## Does a faster substrate drag more parasitic growth into the water zone?

I have a spatial ALD model in which a flat substrate slides one way beneath a fixed, parallel head, from a TiCl₄ zone straight into a water zone. There is no gas curtain between them. The data are:

- gap $h$ = 3 mm
- TiCl₄ partial pressure $p$ = 50 Pa (0.5 mbar)
- uniform gas temperature $T$ = 473 K
- substrate speed $U$ = 0.1 m/s or 1 m/s
- assumed saturated growth $N_s$ = 1.5 Ti atoms per nm² per cycle

All water is removed before the next TiCl₄ zone. How much excess growth, relative to $N_s$, can the entrained TiCl₄ cause at each speed? And what fraction of it may pass a separator if the excess must stay within 1 %?

---

## Answer

**The bound is $ch/(2N_s)$ at both speeds**, where $c$ is the number density of TiCl₄ in its zone. I count growth as Ti atoms per substrate area and take steady, laminar flow with constant viscosity, no pressure gradient along the gap and no diffusion along the flow.

**1. Velocity profile.** Let $y$ run from the head ($y=0$) to the substrate ($y=h$). The momentum equation reduces to $u''(y)=0$. With no slip, $u(0)=0$ and $u(h)=U$, so

$$u(y)=\frac{Uy}{h}.$$

**2. Carried precursor.** At the zone boundary the local density $n(y)$ does not exceed $c$, and $u\ge 0$. The TiCl₄ flow per unit width therefore obeys

$$J=\int_0^h n(y)\,u(y)\,dy\le c\int_0^h\frac{Uy}{h}\,dy=\frac{cUh}{2}.$$

In the same time, substrate area passes at the rate $U$ per unit width. The carried amount per substrate area is

$$\frac{J}{U}\le\frac{ch}{2}.$$

The speed cancels: a faster substrate drags in more gas per second, but spreads it over proportionally more area.

**3. Excess growth.** Each TiCl₄ molecule supplies at most one Ti atom to the film. If the TiCl₄ zone itself adds at most $N_s$, the relative excess $x$ satisfies

$$x\le x_{\max}=\frac{ch}{2N_s}.$$

**4. Numbers.** The ideal gas law gives

$c=p/(k_\mathrm{B}T)$ = (50 Pa) / (1.381 × 10⁻²³ J/K × 473 K) = 7.66 × 10²¹ m⁻³.

With $h$ = 0.00300 m, the carried amount is at most

$ch/2$ = 1.15 × 10¹⁹ m⁻² = 11.5 nm⁻².

| $U$ (m/s) | Largest $J$ (m⁻¹ s⁻¹) | Largest $J/U$ (nm⁻²) |
|---|---|---|
| 0.1 | 1.15 × 10¹⁸ | 11.5 |
| 1 | 1.15 × 10¹⁹ | 11.5 |

Hence

$x_{\max}$ = (11.5 nm⁻²) / (1.5 nm⁻²) = **7.66**.

In this model the entrained TiCl₄ can add up to 7.66 times the saturated growth. The bound exceeds 1, so it does not exclude parasitic growth larger than the ALD growth itself.

**5. Separator.** If a fraction $f$ of the carried TiCl₄ reaches the water zone, the bound becomes $f x_{\max}$. Keeping it within 1 % requires

$f\le$ 0.01 / 7.66 = 0.00131 = **0.131 %**.

Changing the speed does not relax this requirement. Reducing $p$ or $h$ does, in inverse proportion, because $x_{\max}\propto ph$ at fixed $T$ and $N_s$.

The plot below shows the largest permitted $f$ against the gap for three TiCl₄ partial pressures, with $T$ = 473 K, $N_s$ = 1.5 nm⁻² and the excess limit of 1 % held fixed. At the given gap of 3 mm, lowering $p$ from 50 Pa to 5 Pa raises the permitted fraction from 0.131 % to 1.31 %.

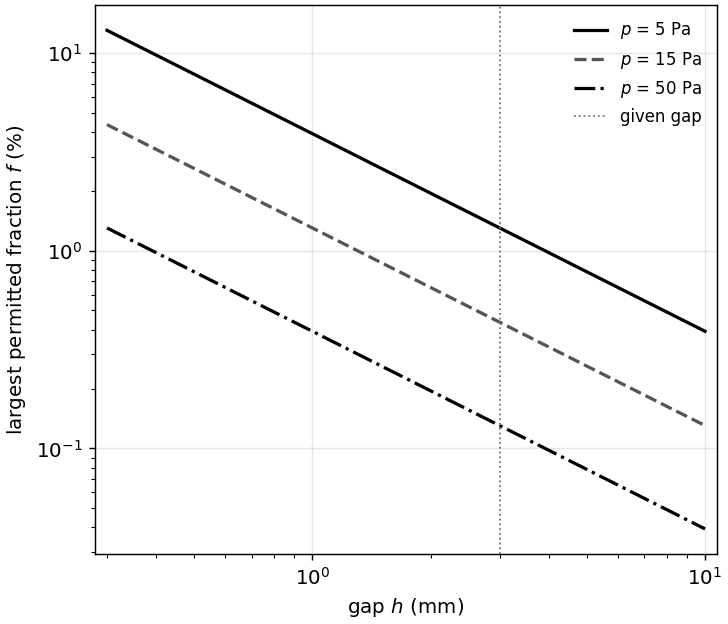

